ONE-LOOP EXPONENTS OF CONSERVED NONLINEAR FILM GROWTH

1. Premises and conventions

Let h(x,t) be the height of a growing film, measured from its mean, above a flat d-dimensional substrate. It obeys

∂h/∂t = −K∇⁴h + q∇²(∇h)² + η, with K > 0 and q ≠ 0.

The noise η is Gaussian with zero mean and

⟨η(x,t)η(x′,t′)⟩ = 2D δ(x−x′) δ(t−t′).

Both deterministic terms are divergences of currents and therefore conserve the integral of h. The noise does not. The equation is local, so it contains no shadowing. The substrate is unbounded, the film starts flat, wavevectors lie below a cutoff Λ, and 0 < d < 4.

Fourier convention: φ(x) = ∫ₚ φₚ exp(ip·x), where ∫ₚ means ∫dᵈp/(2π)ᵈ.

The goal is three exponents. Under x → bx, heights scale as b^α and times as b^z. The roughness then grows as t^β.

The method is to split h = H + φ. Here φ holds the wavevectors in a thin shell Λe^(−δl) < |p| < Λ, and H holds the slower ones. We average over φ and find how K, q and D change for H. "One loop" means that φ is kept to quadratic order in the equation for H, with its statistics taken from its linear equation in the background H:

∂φ/∂t = −K∇⁴φ + 2q∇²(∇H·∇φ) + η.

The slow equation gains the term q∇²⟨(∇φ)²⟩, plus the fluctuation of (∇φ)² about that average.

For H = 0 each mode decays at the rate Kp⁴. The balance 0 = −2Kp⁴C + 2D gives the stationary spectrum

C(p) = D/(Kp⁴).

2. Does q change?

Pause and predict: if the slow surface is a uniform tilt, H = m·x, does the fast roughness depend on m?

Insert ∇H = m. Each mode obeys

∂φₚ/∂t = −[Kp⁴ + 2iq p²(m·p)]φₚ + ηₚ.

The tilt enters through an imaginary rate. It turns the phase of φₚ and leaves the balance for |φₚ|² unchanged. Hence C(p) = D/(Kp⁴) for every m, and ⟨(∇φ)²⟩ does not depend on m.

This settles the correction to q. A correction quadratic in H carries the outer ∇² and one gradient on each factor H. Its leading coefficient can therefore be read off at zero slow wavevector, which is a uniform tilt. That coefficient is zero, so q has no one-loop correction.

3. Does D change?

Pause and predict: the fluctuating part of q∇²(∇φ)² acts on H as extra noise. Which power of k multiplies its spectrum?

The outer ∇² gives −k² in the amplitude, hence k⁴ in the spectrum. Gaussian pairing of the four factors φ, with time correlation C(s)exp(−Ks⁴|t|), gives for small k and zero frequency

q²k⁴ · 2∫ₛ s⁴C(s)² ∫dt exp(−2Ks⁴|t|) = (2q²D²k⁴/K³) ∫ₛ s⁻⁸.

The time integral runs over all t and equals 1/(Ks⁴). The original noise has the spectrum 2D, of order k⁰. The new part vanishes as k → 0, so D has no one-loop correction.

4. How K changes

Now the slow surface must be curved. Take H = ε exp(ik·x) with small k, to first order in ε. A real surface is a sum of such waves, and a first-order response adds.

The background couples φₚ to φₚ₋ₖ. With p′ = k − p, so that p − k = −p′, the coupling term is

2q∇²(∇H·∇φ) → −2qε p²(k·p′) φ₋ₚ′.

Let G be the first-order part of ⟨φₚφₚ′⟩, with the factor (2π)ᵈδ(p+p′−k) removed. Its stationary balance reads

0 = −K(p⁴ + p′⁴)G − 2qε[p²(k·p′)C(p′) + p′²(k·p)C(p)].

Therefore

G = −(2qεD/K²) [p²(k·p′)/p′⁴ + p′²(k·p)/p⁴] / (p⁴ + p′⁴).

If H varies at a slow frequency ω, the sum of rates K(p⁴ + p′⁴) gains −iω. That sum stays positive in the shell as ω → 0, so the static value gives the correction to K.

The two gradients supply (ip)·(ip′) = −p·p′, and

⟨(∇φ)²⟩ = exp(ik·x) ∫ₚ (−p·p′)G.

Pause and predict: the bracket in G contains k explicitly. Does the integrand start at order k or at order k²?

Set p = k/2 + s and p′ = k/2 − s. Then

p² = s² + s·k + k²/4,
p′² = s² − s·k + k²/4,
k·p = k²/2 + k·s,
k·p′ = k²/2 − k·s,
p·p′ = k²/4 − s².

Over a common denominator the bracket is [p⁶(k·p′) + p′⁶(k·p)]/(p⁴p′⁴). Expand its numerator:

order k: s⁶(−k·s + k·s) = 0,
order k²: s⁶k² − 3s⁴(k·s)² − 3s⁴(k·s)² = s⁶k² − 6s⁴(k·s)².

The integrand starts at order k². Shifting the shell boundary by an amount of order k changes the result at order k³, so integrating over s in the shell gives the same k² coefficient as integrating over p.

In the remaining factors put k = 0: p·p′ → −s², p⁴p′⁴ → s⁸ and p⁴ + p′⁴ → 2s⁴. This gives

(−p·p′)G → (qεD/K²) [6(k·s)²/s² − k²]/s⁴.

The average of (k·s)² over directions is k²s²/d. Hence the amplitude of ⟨(∇φ)²⟩ is

(qεD/K²) k² [(6−d)/d] ∫ₛ s⁻⁴.

The outer q∇² multiplies it by −qk². The slow wave then obeys

∂ε/∂t = −k⁴ε {K + (q²D/K²)[(6−d)/d] ∫ₛ s⁻⁴}.

The braces contain the new K. For the thin shell, ∫ₛ s⁻⁴ = S Λ^(d−4) δl, where S is the area of the unit sphere in d dimensions divided by (2π)ᵈ. Define the dimensionless coupling

g = S Λ^(d−4) q²D/K³.

The change is δK = K[(6−d)/d] g δl. It is positive for 0 < d < 4, so the nonlinearity speeds up the smoothing of long waves.

5. Rescaling

Restore the cutoff with x = bx′, t = b^z t′, h = b^α h′ and b = e^δl. Substitution and division by b^(α−z) give the factors

K: b^(z−4),
q: b^(z+α−4),
D: b^(z−2α−d).

For D, the new noise is b^(z−α)η, and the two delta functions supply b^(−d−z).

Together with the shell corrections:

dK/dl = K[z − 4 + g(6−d)/d],
dq/dl = q[z + α − 4],
dD/dl = D[z − 2α − d].

Pause and predict: g is dimensionless. Will its flow contain α and z?

Add the logarithmic rates, twice that of q, once that of D, minus three times that of K:

dg/dl = g[4 − d − 3g(6−d)/d].

Both exponents cancel. For 0 < d < 4 the flow raises a small positive g and lowers a large one, so it leads to

g* = d(4−d)/[3(6−d)].

6. The exponents

At g* choose α and z so that K, q and D stay fixed. The conditions from q and D are

z + α = 4,
z − 2α = d.

Subtracting them gives 3α = 4 − d. Thus

α = (4−d)/3,
z = (8+d)/3.

The K equation agrees: g*(6−d)/d = (4−d)/3 = 4 − z.

For the growth law, compare variances. At late times the modes removed in a finite rescaling by b have a stationary variance c(b). The slow modes are a rescaled copy of the whole surface, so

w²(t) = b^(2α) w²(t/b^z) + c(b).

Insert w² = A t^(2β) + B. The growing term requires β = α/z, and the constant obeys B = b^(2α)B + c(b). Since α > 0, the growing term dominates at late times:

w ∝ t^β, β = (4−d)/(8+d).

Lengths pair with times as x^z ∝ t, so the lateral correlation length grows as ξ ∝ t^(1/z).

For a film on a surface, d = 2:

α = 2/3, z = 10/3, β = 1/5.

Pause and predict: would the film roughen faster or slower if q were zero?

With q = 0, fixed K gives z = 4 and fixed D gives α = (4−d)/2. For d = 2 this means α = 1 and β = 1/4. The nonlinear film has the smaller growth exponent.

The nonlinear growth exponent lies below the linear one throughout 0 < d < 4, and both fall to zero as d → 4. The curves show β = (4−d)/(8+d) for q ≠ 0 and β = α/z = (4−d)/8 for q = 0, with d treated as a continuous variable. The vertical line marks the film on a surface, d = 2.

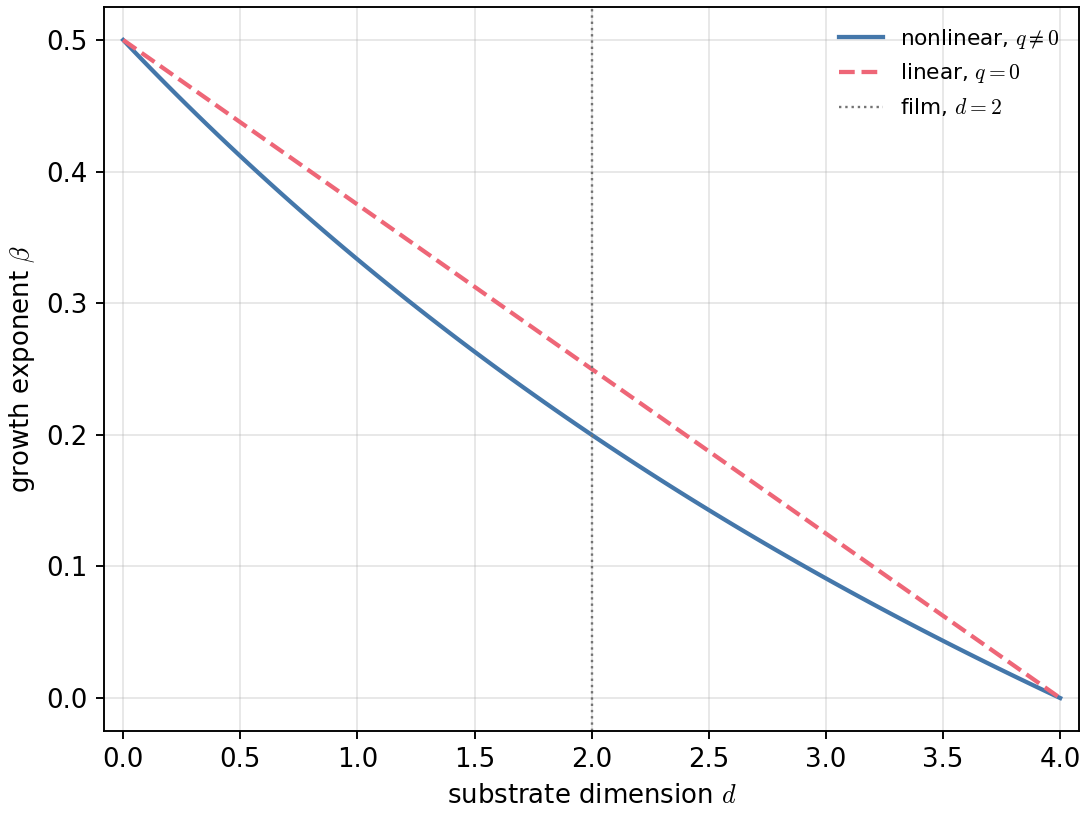

These results rest on the stated equation and on the one-loop truncation.

7. Numerical illustration

Take a model amorphous Zr-Al-Cu layer in a wiring stack, evaporated at 300 K at a constant rate. Let K, q and D be constant during growth, and let the film obey the one-loop scaling laws from a thickness of 20 nm onward. Thickness is then proportional to time.

At 20 nm assume a roughness of 0.5 nm and a correlation length of 10 nm. The film grows to 200 nm.

Pause and predict: the thickness grows by a factor of 10. By what factor does the roughness grow?

The roughness factor is (10)^(1/5) = 1.58, so

w = 0.792 nm.

The correlation length grows with exponent 1/z = 3/10:

ξ = 20.0 nm.

The ratio w/ξ falls from 0.0500 to 0.0397: the roughness grows by a smaller factor than the correlation length. With q = 0 and the same starting roughness, the exponent 1/4 would give w = 0.889 nm. These values belong to the model with its assumed starting data. In it, the conserved nonlinearity lowers the final roughness by 0.0967 nm.